\section*{Solution key: oxygen termination at a Ni/ZrO$_2$ interface}

\textbf{Problem.} Oxygen-terminated sites of areal density $N$ form equal dipoles normal to a Ni/ZrO$_2$ interface, with their negative ends towards the oxide. Let $W$ be the resulting rise of the effective work function above its value at $N=0$. Two readings, made for this exercise and rounded, are

\begin{center}
\begin{tabular}{ccc}
Reading & $N$ (nm$^{-2}$) & $W$ (eV)\\ \hline
1 & 3 & 0.39\\
2 & 10 & 0.50
\end{tabular}
\end{center}

The errors in $W_1$ and $W_2$ are independent, each with standard uncertainty $\sigma=0.01$~eV, rounding included. The coverages are taken as free of error. Find the parameters of the depolarisation model, the largest shift and their uncertainties.

\medskip
\textbf{(a) Model and maximum.} Treat the sites as point dipoles with linear polarisability, on a lattice that keeps its shape as $N$ changes. Each dipole's opposing field on a neighbour at distance $r$ is taken proportional to $p/r^3$. Lattice distances scale as $N^{-1/2}$, so the summed field scales as $pN^{3/2}$. With $p_0$ the moment of an isolated dipole and $c>0$ a constant,
\begin{equation}
p=p_0-cN^{3/2}p
\quad\Rightarrow\quad
p=\frac{p_0}{1+cN^{3/2}} .
\end{equation}
The potential step is proportional to $Np$. Hence, with $A>0$ the shift per unit coverage in the limit $N\to0$,
\begin{equation}
W=\frac{AN}{1+cN^{3/2}},\qquad
\frac{dW}{dN}=\frac{A\left(1-\tfrac12 cN^{3/2}\right)}{\left(1+cN^{3/2}\right)^2}.
\end{equation}
The derivative changes from positive to negative at $cN^{3/2}=2$, which gives the maximum
\begin{equation}
N_m=\left(\frac{2}{c}\right)^{2/3},\qquad W_m=\frac{AN_m}{3}.
\end{equation}
This is one third of the undepolarised shift $AN_m$ at the same coverage.

\medskip
\textbf{(b) Inversion.} Put $x=N^{3/2}$ and $y=N/W$. The model becomes a straight line,
\begin{equation}
y=a+bx,\qquad a=\frac1A,\qquad b=\frac cA .
\end{equation}
With $D=x_2-x_1$, the two readings give
\begin{equation}
b=\frac{y_2-y_1}{D},\qquad a=\frac{x_2y_1-x_1y_2}{D}.
\end{equation}
Thus $a=5.27$~eV$^{-1}$\,nm$^{-2}$ and $b=0.466$~eV$^{-1}$\,nm, from which $A$ and $c=b/a$ follow.

The inversion of the two readings fixes the plotted curve $W(N)$, with $A=0.190$~eV\,nm$^2$ and $c=0.088$~nm$^3$ held constant. The curve passes through both readings, rises steeply at low coverage and has a broad maximum at $N_m$, between the two coverages.

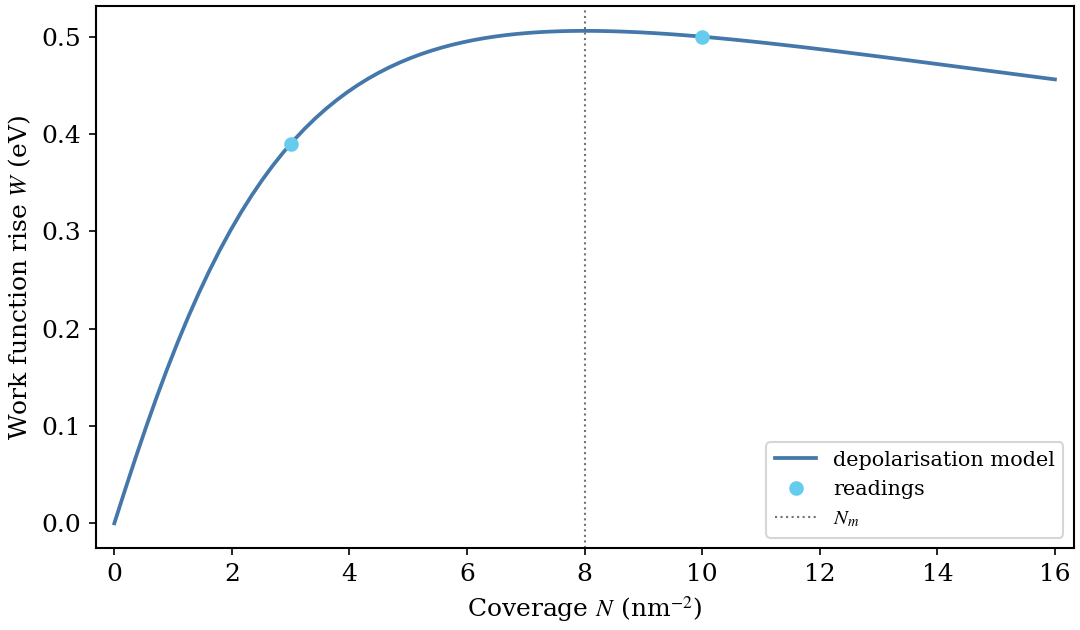

\medskip
\textbf{(c) Errors.} To first order, $\delta y_i=-y_i\,\delta W_i/W_i$. Inserting this in $a$ and $b$ gives
\begin{align}
\delta A&=\frac{A^2}{D}\left(\frac{x_2y_1}{W_1}\delta W_1-\frac{x_1y_2}{W_2}\delta W_2\right),\\
\frac{\delta c}{c}&=\frac{y_1y_2}{a(y_2-y_1)}\left(\frac{\delta W_1}{W_1}-\frac{\delta W_2}{W_2}\right),\qquad
\frac{\delta N_m}{N_m}=-\frac23\,\frac{\delta c}{c}.
\end{align}
The errors of $A$ and $c$ share the same readings, so $W_m$ is propagated directly from them. Since $W_m=\tfrac13\,2^{2/3}a^{-1/3}b^{-2/3}$,
\begin{equation}
\delta W_m=g_1\,\delta W_1+g_2\,\delta W_2,
\end{equation}
\begin{equation}
g_1=\frac{W_m\,y_1(cx_2-2)}{3W_1(y_2-y_1)},\qquad
g_2=\frac{W_m\,y_2(2-cx_1)}{3W_2(y_2-y_1)} .
\end{equation}
Here $g_1=0.21$ and $g_2=0.84$, so reading 2 contributes more to the uncertainty of $W_m$. Adding the independent contributions in quadrature gives

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard uncertainty\\ \hline
$A$ (eV\,nm$^2$) & 0.190 & 0.009\\
$c$ (nm$^3$) & 0.088 & 0.007\\
$N_m$ (nm$^{-2}$) & 8.0 & 0.4\\
$W_m$ (eV) & 0.506 & 0.009
\end{tabular}
\end{center}

The inferred $N_m$ lies between the two coverages of the readings.